Filtering a calcium fluoride slurry at constant pressure

THE PROBLEM

A model slurry of calcium fluoride precipitate, made by treating fluoride wastewater, contains c₀ = 10 kg of solids per m³ of slurry. A test filter of area A = 0.01 m² runs at a constant pressure difference Δp = 100 kPa. The exercise supplies three readings of filtrate volume V and time t, counted from the start of flow through a clean filter medium:

V₁ = 1000 cm³ at t₁ = 60 s
V₂ = 2000 cm³ at t₂ = 220 s
V₃ = 3000 cm³ at t₃ = 480 s

Two parameters of the model are assumed: the filtrate viscosity μ = 0.001 Pa s, and the mass of dry solids per volume of wet cake, ρ = 1000 kg/m³.

A plant filter has area A_P = 20 m² and runs at Δp_P = 300 kPa. It receives the same slurry at the same viscosity and has the same kind of medium.

(a) Find the specific cake resistance r and the medium resistance R_m.
(b) How long does the plant filter take to deliver V_P = 10 m³ of filtrate, and how thick is its cake then?
(c) How much filtrate has it delivered after twice that time?

Premises: the slurry stays uniform, the medium retains all solids, and liquid fills the pores of the cake. Solid and liquid volumes add. The cake is incompressible, so r and ρ depend on neither pressure nor time. Flow through cake and medium obeys Darcy's law, R_m is constant, and Δp is the entire driving pressure difference.

STEP 1. HOW MUCH SOLID DOES EACH VOLUME OF FILTRATE LEAVE BEHIND?

Let c be the mass of dry solids deposited per volume of filtrate.

Pause and predict: is c equal to c₀, larger or smaller?

It is larger. To deliver a filtrate volume V, the filter must take in that volume plus the volume of the wet cake. The cake holds a solids mass cV and occupies cV/ρ. The solids balance is therefore

cV = c₀ (V + cV/ρ), which gives c = c₀/(1 − c₀/ρ).

With the data,

c = 10 kg/m³ / (1 − 10 kg/m³ / 1000 kg/m³) = 10.10 kg/m³.

STEP 2. FROM DARCY'S LAW TO A RATE

The filtrate flux is q = (1/A) dV/dt. The cake carries a dry mass cV/A per unit area. The specific resistance r, in m/kg, is defined by the pressure drop across the cake:

Δp_cake = μ r (cV/A) q.

The medium resistance R_m, in 1/m, is defined by

Δp_medium = μ R_m q.

Pause and predict: how do these two drops combine?

The same filtrate flux crosses both layers in turn, so the drops add up to Δp:

Δp = μ (r c V/A + R_m) (1/A) dV/dt.

Solving for the time needed per additional volume gives

dt/dV = μ r c V/(A² Δp) + μ R_m/(A Δp).

STEP 3. INTEGRATE

Pause and predict: the first term grows in proportion to V. What power of V will it contribute to t, and with what factor?

Integration from V = 0 at t = 0 turns V into V²/2:

t = μ r c V²/(2Δp A²) + μ R_m V/(A Δp).

This is the parabolic filtration law. Division by V gives a straight line,

t/V = K V + B, with K = μ r c/(2Δp A²) and B = μ R_m/(A Δp).

STEP 4. READ THE TEST FILTER

The three ratios are

t₁/V₁ = 60000 s/m³
t₂/V₂ = 1.10 × 10⁵ s/m³
t₃/V₃ = 1.60 × 10⁵ s/m³.

Pause and predict: two points fix a line. What can the third one do?

It tests the line. The first two readings give

K = (t₂/V₂ − t₁/V₁)/(V₂ − V₁) = 5.00 × 10⁷ s/m⁶
B = t₁/V₁ − K V₁ = 10000 s/m³.

At V₃ these values yield t = K V₃² + B V₃ = 480 s, which agrees with the third reading.

Now solve the definitions of K and B for the resistances:

r = 2Δp K A²/(μ c)
= (2.00 × 10⁵ Pa) × (5.00 × 10⁷ s/m⁶) × (0.01 m²)² / [(0.001 Pa s) × (10.10 kg/m³)]
= 9.90 × 10¹⁰ m/kg

R_m = B A Δp/μ
= (10000 s/m³) × (0.01 m²) × (1.00 × 10⁵ Pa) / (0.001 Pa s)
= 1.00 × 10¹⁰ 1/m.

Pascals and seconds cancel in both results. These resistances belong to the model, since they use the assumed viscosity; r also uses the assumed ρ through c.

STEP 5. MOVE TO THE PLANT FILTER

Pause and predict: which of r, c, R_m, K and B carry over unchanged?

The first three do, by the premises. K and B contain the area and the pressure, so they must be formed again:

K_P = μ r c/(2Δp_P A_P²) = 4.17 s/m⁶
B_P = μ R_m/(A_P Δp_P) = 1.67 s/m³.

The time for the required filtrate is

t_P = K_P V_P² + B_P V_P
= 417 s + 16.7 s
= 433 s, or 7.22 min.

The first term is the cake's share and the second is the medium's.

The cake thickness is its volume divided by the area:

L = c V_P/(ρ A_P)
= (10.10 kg/m³) × (10 m³) / [(1000 kg/m³) × (20 m²)]
= 5.05 mm.

A second route checks the time. Inserting the expressions for r c and R_m from the test filter gives

t_P = (Δp/Δp_P) [K A² (V_P/A_P)² + B A (V_P/A_P)] = 433 s.

Neither μ nor ρ appears here. The predicted time therefore does not depend on their assumed values, while the thickness does depend on ρ.

STEP 6. DOUBLE THE TIME

Pause and predict: will twice the time deliver twice the filtrate?

Try V = 2V_P in the law. The required time is 4K_P V_P² + 2B_P V_P, which exceeds 2t_P. So the volume falls short of double. Now try V = √2 V_P. The required time is 2K_P V_P² + √2 B_P V_P, which is less than 2t_P. So the volume lies between √2 V_P and 2V_P.

For its value, set K_P V² + B_P V = 2t_P and take the positive root:

V = [√(B_P² + 8K_P t_P) − B_P]/(2K_P) = 14.2 m³.

The second interval of length t_P adds 4.22 m³, compared with 10 m³ in the first.

The plant filter's curve of filtrate volume against time flattens, and at 2t_P it lies well below the straight line that continues the average rate of the first interval. The curve is drawn for A_P = 20 m² and Δp_P = 300 kPa, with c, r and R_m as found from the test filter's data.

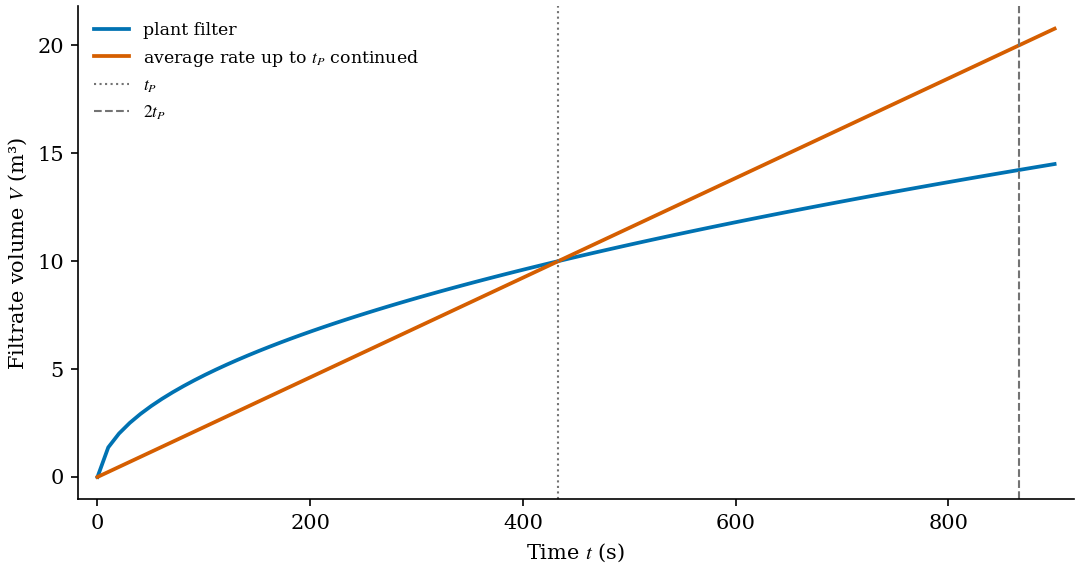

ANSWERS

(a) r = 9.90 × 10¹⁰ m/kg and R_m = 1.00 × 10¹⁰ 1/m.
(b) The plant filter takes 433 s, and its cake is then 5.05 mm thick.
(c) After twice that time it has delivered 14.2 m³ of filtrate.